Energy penalty of the core-Hamiltonian guess for a two-electron atom

A self-consistent field (SCF) calculation needs a starting orbital, because the operator that determines the orbital is built from the orbital itself. The core-Hamiltonian guess supplies one by leaving out the repulsion between the electrons. For a two-electron atom of nuclear charge Z we derive the energy of this guess and show that it lies 25/256 hartree above the energy of the best orbital with a single exponent. We then find its virial ratio and its first Fock expectation value, and evaluate the results for the ion C⁴⁺.

1. Premises and conventions

We use Hartree atomic units, in which ħ, the electron mass, the elementary charge and 4πε₀ (with ε₀ the vacuum permittivity) all equal 1. The unit of energy is the hartree, 27.2114 eV, and the unit of length is the bohr, 52.918 pm. The zero of energy is the bare nucleus with both electrons at rest and infinitely far away. A position vector is written x and its length r. Orbitals are real, and ⟨χ|A|φ⟩ means the integral of χAφ over all space.

Premise 1. The nucleus is a point charge Z ≥ 1 fixed at the origin. The two electrons are nonrelativistic and interact with it and with each other through Coulomb forces in vacuum. There is no external field. The Hamiltonian is

H = h(1) + h(2) + 1/|x₁ − x₂|,   h = −½∇² − Z/r.   (1)

The one-electron operator h, kinetic energy plus nuclear attraction, is called the core Hamiltonian.

Premise 2. Both electrons occupy one normalised spatial orbital φ with opposite spins. The wavefunction is φ(x₁)φ(x₂) times the normalised antisymmetric spin singlet. This is the restricted Hartree-Fock form.

Premise 3. The core guess is the lowest eigenfunction of h. Its energy is the expectation value of the full Hamiltonian H, repulsion included, in the wavefunction of premise 2.

Premise 4. The guess is compared with the orbital of lowest energy in the family of 1s Slater functions

φ(r) = √(ζ³/π) exp(−ζr),   ζ > 0.   (2)

The exponent ζ is an inverse length, so raising it contracts the orbital. The energy penalty is defined as the energy of the guess minus the lowest energy in this family.

The radial integrals over the whole range of r follow from one formula, valid for a > 0 and whole numbers k ≥ 0:

∫₀^∞ rᵏ exp(−ar) dr = k!/aᵏ⁺¹.   (3)

2. The energy and the Fock operator

Insert the wavefunction of premise 2 into the expectation value of H. The spin factor drops out, since it is normalised and H does not act on it. In the term h(1) the integral over electron 2 gives 1 and leaves ⟨φ|h|φ⟩. The term h(2) gives the same. The repulsion term is the Coulomb energy between two copies of the one-electron density n = φ². Hence

E = 2⟨φ|h|φ⟩ + J,   (4)

J = ∫ n(x) v(x) d³x,   v(x) = ∫ n(x′)/|x − x′| d³x′.   (5)

Here v is the potential energy of one electron in the charge cloud of the other. It is the solution of Poisson's equation ∇²v = −4πn that vanishes at infinity.

To find the condition for a stationary energy, take any normalised function χ orthogonal to φ and replace φ by (φ + θχ)/√(1 + θ²), with θ small. The denominator differs from 1 in second order and so does not affect the first-order change. The term 2⟨φ|h|φ⟩ contains φ twice and changes by 4θ⟨χ|h|φ⟩. The integral J contains φ four times, each factor contributing equally, and changes by 4θ⟨χ|v|φ⟩. To first order in θ,

δE = 4θ⟨χ|h + v|φ⟩.   (6)

This vanishes for every such χ when (h + v)φ has no component orthogonal to φ, that is, when it is a constant multiple of φ:

(h + v)φ = fφ.   (7)

Equation (7) is the Hartree-Fock equation, and the constant f is the orbital energy. An orbital that satisfies it with its own potential v is called self-consistent.

The closed-shell Fock operator built from φ is F = h + 2v − K. The term 2v is the potential of both electrons, and the exchange operator K acts on a function χ according to

(Kχ)(x) = φ(x) ∫ φ(x′)χ(x′)/|x − x′| d³x′.

Setting χ = φ gives Kφ = vφ. Exchange therefore removes the repulsion of the electron by its own cloud, and

Fφ = (h + v)φ.   (8)

For any orbital, self-consistent or not, we define the Fock expectation value f = ⟨φ|F|φ⟩. Equations (4), (5) and (8) give

f = ⟨φ|h|φ⟩ + J,   E = 2f − J.   (9)

The subtraction of J in the second relation corrects for the sum 2f counting the single electron pair twice.

One SCF cycle builds F from the current orbital and takes its lowest eigenfunction as the next orbital. The core guess starts this process from zero density, for which v and K vanish and F reduces to h.

3. The core guess is the unscreened 1s orbital

For a spherically symmetric function, ∇²φ = d²φ/dr² + (2/r) dφ/dr. For the function (2) the first derivative is −ζφ and the second is ζ²φ, so

−½∇²φ = (−ζ²/2 + ζ/r)φ,   (10)

hφ = [−ζ²/2 + (ζ − Z)/r]φ.   (11)

The bracket in (11) is constant when ζ = Z. The function is then an eigenfunction of h with eigenvalue −Z²/2. The bound levels of a hydrogen-like ion are −Z²/(2N²) with N = 1, 2, 3, …, and the level N = 1 has a single spatial orbital. The core guess is therefore

φ₀(r) = √(Z³/π) exp(−Zr).   (12)

It is called unscreened because its exponent is the full nuclear charge. From here on the subscript 0 marks quantities of the guess.

In a finite basis set the guess is the lowest solution of the matrix problem hc = λSc, where h now stands for the matrix of the core Hamiltonian, S is the overlap matrix and c holds the expansion coefficients. By the variational principle no combination of basis functions has an expectation value of h below −Z²/2, and φ₀ attains that value. The matrix problem thus returns φ₀ in every basis that can represent φ₀.

4. The one-electron integrals

We keep ζ general, so that one calculation serves both the guess and its competitor. The probability of finding a given electron between r and r + dr is P(r) dr, with

P(r) = 4πr²n(r) = 4ζ³r² exp(−2ζr).

Formula (3) with a = 2ζ gives the norm, the mean inverse radius and the mean radius:

∫₀^∞ P dr = 4ζ³ · 2/(2ζ)³ = 1,

⟨1/r⟩ = 4ζ³ · 1/(2ζ)² = ζ,

⟨r⟩ = 4ζ³ · 6/(2ζ)⁴ = 3/(2ζ).   (13)

By (10), the kinetic energy of one electron is −ζ²/2 + ζ⟨1/r⟩ = ζ²/2. Its energy of attraction to the nucleus is −Z⟨1/r⟩ = −Zζ. Adding the two,

⟨φ|h|φ⟩ = ζ²/2 − Zζ.   (14)

For both electrons together, the kinetic energy T and the nuclear attraction energy U are

T = ζ²,   U = −2Zζ.   (15)

5. The repulsion integral

We first find v by dividing the cloud into thin spherical shells. By Gauss's law, a shell of radius r′ carrying unit charge produces the potential 1/r outside itself and the constant potential 1/r′ inside. Summing over the shells,

v(r) = (1/r) ∫₀^r P(r′) dr′ + ∫ᵣ^∞ [P(r′)/r′] dr′.

The first integral is the fraction of the cloud enclosed within the radius r. Two integrations by parts give

∫₀^r P(r′) dr′ = 1 − (1 + 2ζr + 2ζ²r²) exp(−2ζr).

The second integral is the contribution of the outer shells. One integration by parts gives

∫ᵣ^∞ [P(r′)/r′] dr′ = (ζ + 2ζ²r) exp(−2ζr).

Divide the first result by r and add the second. The terms 2ζ²r cancel, and the terms −2ζ and +ζ combine to −ζ, leaving

v(r) = 1/r − (ζ + 1/r) exp(−2ζr).   (16)

Far from the nucleus v approaches 1/r, the potential of a unit point charge. Near the nucleus, expanding the exponential shows that the two terms in 1/r cancel and that v tends to the finite value ζ.

Now average v over the density of the other electron, as (5) requires:

J = ∫₀^∞ P(r) v(r) dr

= 4ζ³ ∫₀^∞ [r exp(−2ζr) − r exp(−4ζr) − ζr² exp(−4ζr)] dr.

By (3) the three terms in the bracket integrate to 1/(4ζ²), −1/(16ζ²) and −1/(32ζ²). Therefore

J = ζ(1 − 1/4 − 1/8) = 5ζ/8.   (17)

The repulsion is proportional to ζ, and hence inversely proportional to the mean radius of the cloud.

6. The energy penalty

Inserting (14) and (17) into (4) gives the energy of every member of the family:

E(ζ) = ζ² − 2Zζ + 5ζ/8.   (18)

The core guess has ζ = Z, so its energy is

E₀ = −Z² + 5Z/8.   (19)

The first term is twice the lowest eigenvalue of h. The second is the repulsion, which was left out in choosing the orbital and is counted in evaluating its energy.

To find the best exponent, complete the square in (18):

E(ζ) = [ζ − (Z − 5/16)]² − (Z − 5/16)².

The first square is non-negative and vanishes at one value of ζ. Marking quantities at this minimum with the subscript m, we have

ζₘ = Z − 5/16,   Eₘ = −(Z − 5/16)².   (20)

The exponent must be positive for the orbital to be normalisable. This requires Z > 5/16, which premise 1 ensures. The best orbital is the 1s orbital of a nucleus whose charge has been reduced by 5/16, and this reduction is called the screening constant.

Expanding the square gives Eₘ = −Z² + 5Z/8 − 25/256. The first two terms are E₀, so the penalty is

ΔE = E₀ − Eₘ = 25/256 hartree.   (21)

It is the same for every Z allowed by the premises.

To see why Z drops out, write ζ = Z − d, where d measures how far the exponent has been lowered from the guess. Equation (18) becomes

E = E₀ + d² − 5d/8.   (22)

The term d² is the rise in one-electron energy on leaving the ground state of h. The term −5d/8 is the repulsion saved by expanding the cloud. Neither coefficient contains Z. At d = 5/16 the rise is 25/256 and the saving is 25/128, which leaves the net gain (21).

How much energy is gained as the exponent is lowered from the core guess? The plot shows the terms d² and −5d/8 of (22) and their sum E − E₀ against d, and the same three curves hold for every Z. The linear saving dominates at first, but the quadratic rise turns the sum upward at d = 5/16, where it lies 25/256 hartree below the energy of the guess.

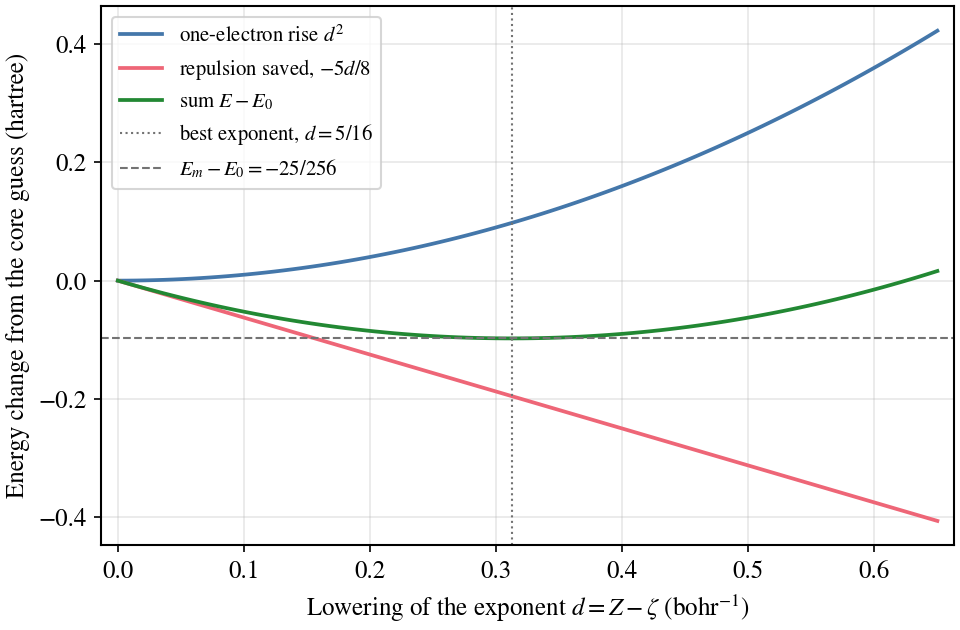

The penalty can also be split into its kinetic, attractive and repulsive parts. From (15) and (17),

T₀ − Tₘ = 5Z/8 − 25/256,

U₀ − Uₘ = −5Z/8,

J₀ − Jₘ = 25/128.   (23)

The guess is the more compact orbital, so it has more kinetic energy, stronger nuclear attraction and more repulsion. The terms that grow with Z cancel in the sum. Since the total energy does grow in magnitude, the relative penalty falls with increasing nuclear charge:

ΔE/|Eₘ| = 25/(16Z − 5)².   (24)

7. The virial ratio

Let V = U + J be the total potential energy, and define the virial ratio as R = −V/T. Its value at an energy minimum follows from a change of length scale.

Take any normalised orbital with V < 0 and replace φ(x) by s√s φ(sx), with s > 0. The prefactor preserves the norm. The kinetic energy contains two derivatives and is multiplied by s². Each Coulomb term contains one inverse length and is multiplied by s. The energy of the scaled orbital is

E(s) = s²T + sV,   (25)

where T and V belong to the unscaled orbital. Its derivative 2sT + V vanishes at

s = −V/(2T) = R/2.   (26)

An orbital that cannot be improved by scaling has its minimum at s = 1 and therefore has R = 2. This is the virial theorem for the present problem.

For the family (2), T = ζ² and V = −2Zζ + 5ζ/8, so R = (2Z − 5/8)/ζ. At ζ = ζₘ this equals 2. For the core guess,

T₀ = Z²,   V₀ = −2Z² + 5Z/8,

R₀ = 2 − 5/(8Z).   (27)

The ratio is below 2, so (26) gives s < 1 and calls for an expansion of the orbital. Scaling the guess turns its exponent Z into sZ. With s = R₀/2 = 1 − 5/(16Z), the new exponent is Z − 5/16, in agreement with (20).

The virial ratio also determines how much energy the scaling recovers. At the minimum, (25) equals −V²/(4T). Subtracting this from the unscaled energy T + V gives

T + V + V²/(4T) = (2T + V)²/(4T) = T(1 − R/2)².   (28)

For the guess the right side is Z² · [5/(16Z)]² = 25/256, which reproduces (21). As Z increases, R₀ approaches 2 while the penalty stays fixed, because the squared deviation of the ratio falls as 1/Z² and the kinetic energy rises as Z². A virial ratio must therefore be combined with T before it can be read as an energy error.

8. The first Fock expectation value

The first Fock operator, F₀, is the one built from the core guess. Its expectation value in that same orbital follows from (9), (14) and (17) with ζ = Z:

f₀ = ⟨φ₀|F₀|φ₀⟩ = −Z²/2 + 5Z/8.   (29)

The field of the other electron raises the value from the core eigenvalue −Z²/2 by the whole repulsion integral. The second relation in (9) returns the energy (19), since 2f₀ − J₀ = −Z² + 5Z/4 − 5Z/8. The value f₀ is negative for Z > 5/4, which covers Li⁺ and all more highly charged two-electron ions. For H⁻, with Z = 1, it is +1/8 hartree.

For an orbital with ζ = Z − d and the Fock operator built from it, the same equations give f = f₀ + d²/2 − 5d/8. Putting d = 5/16,

fₘ = f₀ + 25/512 − 25/128 = f₀ − 75/512.   (30)

This shift, like the penalty, is independent of Z.

The number f₀ is not an eigenvalue belonging to φ₀. To show this, let v₀ be the potential (16) with ζ = Z. Equations (8) and (11) give F₀φ₀ = (−Z²/2 + v₀)φ₀, so the residual of the Hartree-Fock equation is

(F₀ − f₀)φ₀ = (v₀ − 5Z/8)φ₀.   (31)

Call its norm σ. Since 5Z/8 is the mean of v₀ over the density, σ² is the variance ⟨v₀²⟩ − (5Z/8)². With the substitution y = Zr,

⟨v₀²⟩ = 4Z² ∫₀^∞ [exp(−2y) − 2(1 + y) exp(−4y) + (1 + y)² exp(−6y)] dy

= 4Z²(1/2 − 5/8 + 25/108) = 23Z²/54,

where (3) has been applied term by term. Thus

σ² = (23/54 − 25/64)Z² = 61Z²/12³.   (32)

The residual is nonzero, so the guess is not self-consistent for any Z.

The residual is orthogonal to φ₀, by the definition of f₀. Dividing it by σ gives a normalised function χ with ⟨χ|F₀|φ₀⟩ = σ. Mixing this χ into φ₀ as in section 2 changes the expectation value of the fixed operator F₀ by 2θσ to first order, and a small negative θ lowers it. By the variational principle, the lowest eigenvalue of the first Fock matrix then lies below f₀ in any basis that can represent both φ₀ and χ.

9. The penalty as a bound on the distance to the Hartree-Fock limit

Define the restricted Hartree-Fock limit E_HF as the greatest lower bound of the energy (4) over all normalised orbitals. The family (2) is a subset of these, so E_HF ≤ Eₘ.

The inequality is strict. For the best single exponent, (11) gives

(h + v)φₘ = [−ζₘ²/2 − 5/(16r) + v(r)]φₘ.

As r tends to zero, v stays finite while −5/(16r) diverges. The bracket is not constant, and φₘ does not satisfy (7). By (6) there is then a change of the orbital that lowers the energy in first order. It follows that

E₀ − E_HF > 25/256 hartree.   (33)

The orbital φₘ has R = 2 and yet fails the Hartree-Fock equation. A virial ratio of 2 is therefore not sufficient to establish self-consistency.

10. Numerical illustration: C⁴⁺

The ion C⁴⁺ is a carbon nucleus, Z = 6, with two electrons. All values below are those of the model defined by premises 1 to 4. The core guess has the exponent 6 bohr⁻¹, and (20) gives the best exponent as 5.6875 bohr⁻¹. By (13), the mean radius is 13.23 pm for the guess and 13.96 pm for the best orbital.

The energies follow from (15), (17), (19), (20), (29) and (30). They are given in hartree, with each entry rounded separately.

Quantity | Core guess | Best exponent | Guess minus best
Kinetic energy T | 36.0000 | 32.3477 | 3.6523
Nuclear attraction U | -72.0000 | -68.2500 | -3.7500
Repulsion J | 3.7500 | 3.5547 | 0.1953
Total energy E | -32.2500 | -32.3477 | 0.0977
Fock expectation value f | -14.2500 | -14.3965 | 0.1465

In electronvolts, the guess has the energy -877.57 eV and the best single exponent gives -880.22 eV. The penalty is 2.657 eV, which by (24) is 0.302 % of |Eₘ|. The kinetic and attraction energies each change by more than thirty times the penalty, with opposite signs, as the table shows.

The virial ratio of the guess is R₀ = 1.8958 by (27). Equation (26) turns this into the scale factor s = 0.9479, which takes the exponent from 6 to 5.6875 bohr⁻¹. Equation (28) gives the energy recovered as 0.0977 hartree, equal to the penalty in the table, from the kinetic energy and virial ratio of the guess alone.

The core eigenvalue is -489.8 eV. The repulsion of 102.0 eV raises it to the first Fock expectation value f₀ = -387.8 eV, which lies 3.99 eV above the value for the best exponent. The norm of the residual of the guess, from (32), is σ = 1.127 hartree. By (33), an SCF calculation on C⁴⁺ that starts from the core guess and reaches the restricted Hartree-Fock limit lowers the energy by more than 2.66 eV when that bound is rounded to three figures, and ends below Eₘ = -32.3477 hartree.